# Null-event Monte Carlo: hopping barriers from the acceptance ratio

A null-event Monte Carlo run records how many attempts it made, how many of them it executed, and how much simulated time passed. This page derives how these three numbers depend on the event rates. It then inverts the relations to find two hopping barriers, with their errors, for a lattice model of Pt(111).

## 1. The algorithm and its acceptance ratio

A surface configuration has a list of $N$ possible events with constant rates $r_i$ and total rate $R=\sum_i r_i>0$. The process to be simulated is a Markov jump process. The waiting time to the next event has the density $Re^{-Rt}$, and that event is number $i$ with probability $r_i/R$, independently of the waiting time.

Let $r_{\max}$ be a ceiling with $r_i\le r_{\max}$ for every $i$. One **attempt** has three steps, which use independent random numbers:

1. Pick one of the $N$ events uniformly.
2. Execute it with probability $r_i/r_{\max}$. A rejected attempt is a **null event** and leaves the configuration unchanged.
3. Advance the clock, whether or not the event was executed.

An attempt executes event $i$ with probability $r_i/(Nr_{\max})$. The sum over $i$ is the **acceptance ratio**

$$p=\frac{R}{Nr_{\max}}. \tag{1}$$

Null events leave the list unchanged, so the probability that the first success comes at attempt $m$ and is event $i$ is

$$P(m,i)=(1-p)^{m-1}\frac{r_i}{Nr_{\max}}=\left[p(1-p)^{m-1}\right]\frac{r_i}{R}.$$

This probability factorises. The executed event therefore has the required distribution $r_i/R$, independently of $m$, and $m$ is geometric. The mean number of attempts per executed event and its variance are

$$\langle m\rangle=\sum_{m=1}^{\infty}m\,p(1-p)^{m-1}=\frac1p=\frac{Nr_{\max}}{R},\qquad \operatorname{Var}m=\frac{1-p}{p^2}. \tag{2}$$

## 2. The clock

Suppose that every attempt in a given configuration draws its time increment from one distribution with mean $\tau$. The increments are independent of $m$, so the mean waiting time is $\langle m\rangle\tau$. Setting it equal to $1/R$ gives

$$\tau=\frac{p}{R}=\frac{1}{Nr_{\max}}. \tag{3}$$

A fixed increment $\tau$ reproduces the mean waiting time, but gives it the variance $\tau^2\operatorname{Var}m=(1-p)/R^2$ in place of the required $1/R^2$. We therefore draw exponential increments with rate $\Gamma=Nr_{\max}$. A sum of $m$ of them has a gamma density, and averaging over $m$ gives the waiting-time density

$$w(t)=\sum_{m=1}^{\infty}p(1-p)^{m-1}\,\frac{\Gamma^m t^{m-1}e^{-\Gamma t}}{(m-1)!}=p\Gamma e^{-p\Gamma t}=Re^{-Rt}.$$

Both the choice of event and its timing now match the Markov process. All $m$ increments, including that of the successful attempt, use the value of $N$ before the event. If the event changes $N$, the new value applies from the next attempt on.

## 3. The problem

We take a model of Pt(111) at $T=$ 400 K with few free adatoms and many edge atoms, and assume the following.

- Each of the $n_a$ free adatoms has six hops on the triangular lattice of adsorption sites, each with rate $r_a$. They supply $N_a=6n_a$ list entries.
- Each of the $n_e$ edge atoms has two hops along its step, each with rate $r_e<r_a$. They supply $N_e=2n_e$ entries.
- The flux is off and no other event is listed, so $N=N_a+N_e$. The ceiling is $r_{\max}=r_a$.
- The rates are $r_a=\nu e^{-E_a/k_BT}$ and $r_e=\nu e^{-E_e/k_BT}$, with a common prefactor $\nu$. Here $k_BT=$ 34.47 meV.

For the prefactor we assume $\nu=k_B\Theta_D/h$, where $h$ is Planck's constant. The Debye temperature of Pt, $\Theta_D=$ 240 K (compiled value, listed by Wikipedia), gives $\nu=$ 5.0 × 10¹² s⁻¹. Barriers inferred under these assumptions belong to the model and are not measured properties of platinum.

Three snapshots, $j=$ A, B, C, are each probed in an independent run of $M=$ 1000000 attempts. Every executed move is counted and then undone, so the list stays fixed during a run. The log gives the number $K_j$ of executed events, without their types, and the elapsed simulated time $t_j$, rounded to 0.01 ns. The data are made for this exercise.

| Snapshot | $n_a$ | $n_e$ | $N$ | $K$ | $t$ (ns) |
|---|---|---|---|---|---|
| A | 2 | 2494 | 5000 | 3141 | 75.53 |
| B | 10 | 1970 | 4000 | 15588 | 94.26 |
| C | 40 | 1380 | 3000 | 80917 | 125.87 |

**Task.** Find $E_a$, $E_e$ and their errors, and decide which snapshot says most about edge diffusion.

Below, a hat marks an estimate, and $\sigma$ or ± denotes one standard deviation. Errors are carried through nonlinear functions to first order. The temperature is a setting of the simulation and has no error.

## 4. The clock gives the adatom rate

By (3), the mean duration of a run is $M/(N_jr_a)$, whatever the number of rejections. Each run thus gives the estimate $M/(N_jt_j)$ of $r_a$. The three values are 2.648, 2.652 and 2.648 ns⁻¹.

The product $r_aN_jt_j$ is a sum of $M$ independent exponential variables of unit mean, so its mean and variance both equal $M$. Hence $S=\sum_jN_jt_j$ has mean $3M/r_a$ and relative standard deviation $1/\sqrt{3M}$. The pooled estimate is

$$\hat r_a=\frac{3M}{S},\qquad \frac{\sigma(\hat r_a)}{r_a}=\frac{1}{\sqrt{3M}}, \tag{4}$$

which gives $\hat r_a=$ 2.6495 ± 0.0015 ns⁻¹.

A rounding error spread uniformly over an interval $q$ has variance $q^2/12$. Relative to the statistical variance $t_j^2/M$, this adds at most 0.15 % in the three runs, and we omit it.

Dividing $K_j$ instead of $M$ by $N_jt_j$ would leave the null events out of the count while keeping the time they carry. That mistake multiplies the inferred rate by $K_j/M$ and raises the inferred barrier by $k_BT\ln(M/K_j)$, which is 0.199 eV for snapshot A.

## 5. The acceptance ratio gives the edge rate

Define the adatom fraction of the list, $f=N_a/N$, and the rate ratio $\rho=r_e/r_a$. With $R=N_ar_a+N_er_e$, equation (1) becomes

$$p=f+(1-f)\rho. \tag{5}$$

The observed acceptance ratio is $\hat p=K/M$, so

$$\hat\rho=\frac{\hat p-f}{1-f}. \tag{6}$$

Attempts on a fixed list are independent trials. Therefore $K$ is binomial and $\operatorname{Var}\hat p=p(1-p)/M$. Equation (6) is linear in $\hat p$, so $\hat\rho$ is unbiased. Using $1-p=(1-f)(1-\rho)$, its variance is

$$\sigma_\rho^2=\frac{p(1-p)}{M(1-f)^2}=\frac{1-\rho}{M}\left(\rho+\frac{N_a}{N_e}\right). \tag{7}$$

We evaluate the first form with $\hat p$ in place of $p$.

| Snapshot | $f$ | $\hat p$ | Attempts per event, $M/K$ | $10^4\hat\rho$ |
|---|---|---|---|---|
| A | 0.0024 | 0.003141 | 318 | 7.43 ± 0.56 |
| B | 0.0150 | 0.015588 | 64.2 | 5.97 ± 1.26 |
| C | 0.0800 | 0.080917 | 12.4 | 9.97 ± 2.96 |

Independent estimates are combined with the inverse-variance weights $W_j=1/\sigma_{\rho,j}^2$, which we treat as fixed:

$$\bar\rho=\frac{\sum_jW_j\hat\rho_j}{\sum_jW_j},\qquad \sigma_{\bar\rho}=\Big(\sum_jW_j\Big)^{-1/2}.$$

The result is $\bar\rho=$ 7.27 × 10⁻⁴, with a relative error of 6.9 %, so $\hat r_e=\bar\rho\,\hat r_a=$ 1.9 × 10⁶ s⁻¹. The residual sum $\chi^2=\sum_jW_j(\hat\rho_j-\bar\rho)^2$ is 1.98. Its expectation for three estimates of one parameter is 2.

The data also test the premise $r_{\max}=r_a$. For a general ceiling, $p=fa+(1-f)b$ with $a=r_a/r_{\max}$ and $b=r_e/r_{\max}$. Eliminating $b$ between snapshots A and C gives

$$\hat a=\frac{(1-f_A)\hat p_C-(1-f_C)\hat p_A}{f_C-f_A},\qquad \sigma_a^2=\frac{(1-f_A)^2\operatorname{Var}\hat p_C+(1-f_C)^2\operatorname{Var}\hat p_A}{(f_C-f_A)^2}.$$

We find $\hat a=$ 1.0030 ± 0.0036, within one standard deviation of the assumed value 1.

## 6. The barriers and their errors

Write $\Delta=E_e-E_a$. Inverting the Arrhenius laws gives

$$\hat E_a=k_BT\ln\frac{\nu}{\hat r_a},\qquad \hat\Delta=-k_BT\ln\bar\rho,\qquad \hat E_e=\hat E_a+\hat\Delta.$$

Since $d\ln x=dx/x$, a relative error in a rate becomes an absolute error in a barrier, scaled by $k_BT$:

$$\sigma(\hat E_a)=\frac{k_BT}{\sqrt{3M}},\qquad \sigma(\hat\Delta)=k_BT\,\frac{\sigma_{\bar\rho}}{\bar\rho}. \tag{8}$$

With $M$ and the list fixed, the times depend on the random numbers of step 3 and the counts on those of steps 1 and 2. Thus $\hat E_a$ and $\hat\Delta$ are independent, and $\sigma^2(\hat E_e)=\sigma^2(\hat E_a)+\sigma^2(\hat\Delta)$.

| Model parameter | Estimate (eV) | Statistical error (meV) |
|---|---|---|
| Adatom barrier $E_a$ | 0.26000 | 0.02 |
| Difference $\Delta$ | 0.2491 | 2.4 |
| Edge barrier $E_e$ | 0.5091 | 2.4 |

To check the linearisation, we move $\bar\rho$ up and down by one standard deviation inside the logarithm. This lowers $\hat\Delta$ by 2.31 meV and raises it by 2.48 meV, respectively. Both shifts lie within a twentieth of the first-order error.

These errors hold for the assumed $\nu$. Replacing $\nu$ by $\lambda\nu$ and adding $k_BT\ln\lambda$ to both barriers leaves both rates unchanged, so data at one temperature cannot determine $\nu$. Doubling it raises both barriers by 23.9 meV, which exceeds their statistical errors, and leaves $\Delta$ unchanged.

## 7. Which snapshot measures edge diffusion best?

The share of edge hops among executed events is $s=N_er_e/R=(1-f)\rho/p$. Inserting $(1-f)\rho=sp$ in (7) gives

$$\frac{\sigma_\rho}{\rho}=\frac1s\sqrt{\frac{1-p}{Mp}}. \tag{9}$$

The square root is the relative error of $\hat p$. Subtracting the adatom contribution in (6) amplifies it by $1/s$. By (8) and (9), a single run reaches a target error $\varepsilon$ in $\Delta$ after

$$M_\varepsilon=\left(\frac{k_BT}{\varepsilon}\right)^2\frac{1-p}{p\,s^2}$$

attempts. The next table uses $\bar\rho$ in (5) and $\varepsilon=$ 1 meV.

| Snapshot | Relative error of $\hat p$ (%) | $1/s$ | $\sigma_\rho/\rho$ (%) | $M_\varepsilon$ |
|---|---|---|---|---|
| A | 1.8 | 4.31 | 7.7 | 7.0 × 10⁶ |
| B | 0.79 | 22.0 | 17 | 3.6 × 10⁷ |
| C | 0.34 | 121 | 41 | 2.0 × 10⁸ |

Snapshot C has the highest acceptance ratio and the smallest relative error in it, yet the largest error in $\rho$. Snapshot A rejects the most attempts and carries 81 % of the weight in $\bar\rho$. This order follows from (7), where the variance grows with $N_a/N_e$.

The relative errors of $\hat\rho$ and $\hat p$ are plotted against the adatom fraction $f$ for one run of $M=$ 1000000 attempts, with $\rho$ held at $\bar\rho$. For $f\ll\rho$ nearly every executed event is an edge hop, and both errors approach 3.7 %. Beyond $f=$ 7.3 × 10⁻⁴, where $s=1/2$, adatom hops dominate and the curves move far apart: across the three snapshots, $\hat p$ becomes more precise while $\hat\rho$ becomes less so.

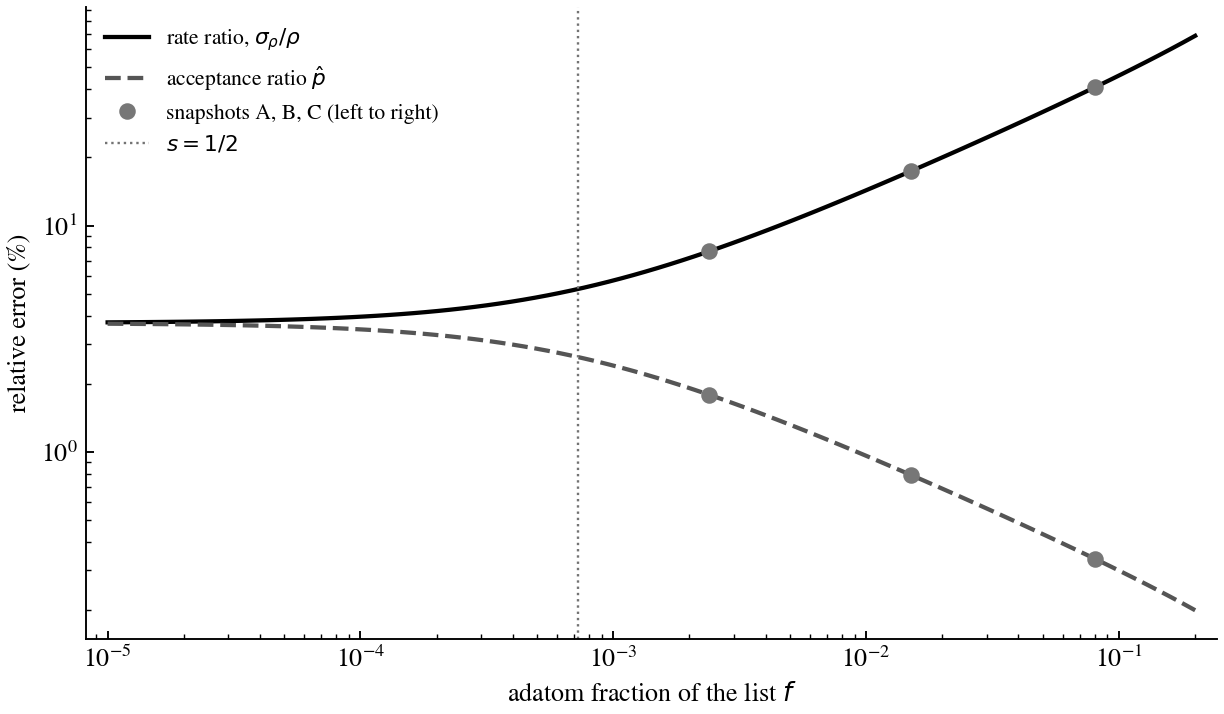

The same subtraction makes the result sensitive to the adatom count. Equation (6) can be written as $\hat\rho=\hat p-3(1-\hat p)\,n_a/n_e$, so a miscount $\delta n_a$ produces

$$\delta\hat\rho=-\frac{3(1-\hat p)}{n_e}\,\delta n_a.$$

In snapshot A, one adatom changes $\hat\rho$ by 0.00120, which is more than $\hat\rho$ itself. Recording one too many gives a negative rate ratio, to which no barrier corresponds. Recording one too few lowers that snapshot's estimate of $\Delta$ by 33 meV.

## 8. The cost of growth

Now turn on an assumed flux $\Phi$ of 0.1 monolayers per second over an assumed 100000 sites. Deposition enters the list as one more event, with rate $r_d=\Phi N_s$ for $N_s$ sites. This rate is 1.0 × 10⁴ s⁻¹, below the ceiling.

An attempt deposits an atom with probability $r_d/[(N+1)r_{\max}]$. For a list held at the counts of snapshot A, the geometric mean value in (2) then gives $(N+1)r_{\max}/r_d=$ 1.3 × 10⁹ attempts per deposited atom. This number does not depend on $E_e$. By (3), every listed edge hop adds $r_{\max}$ attempts per unit of simulated time, however rarely it is executed.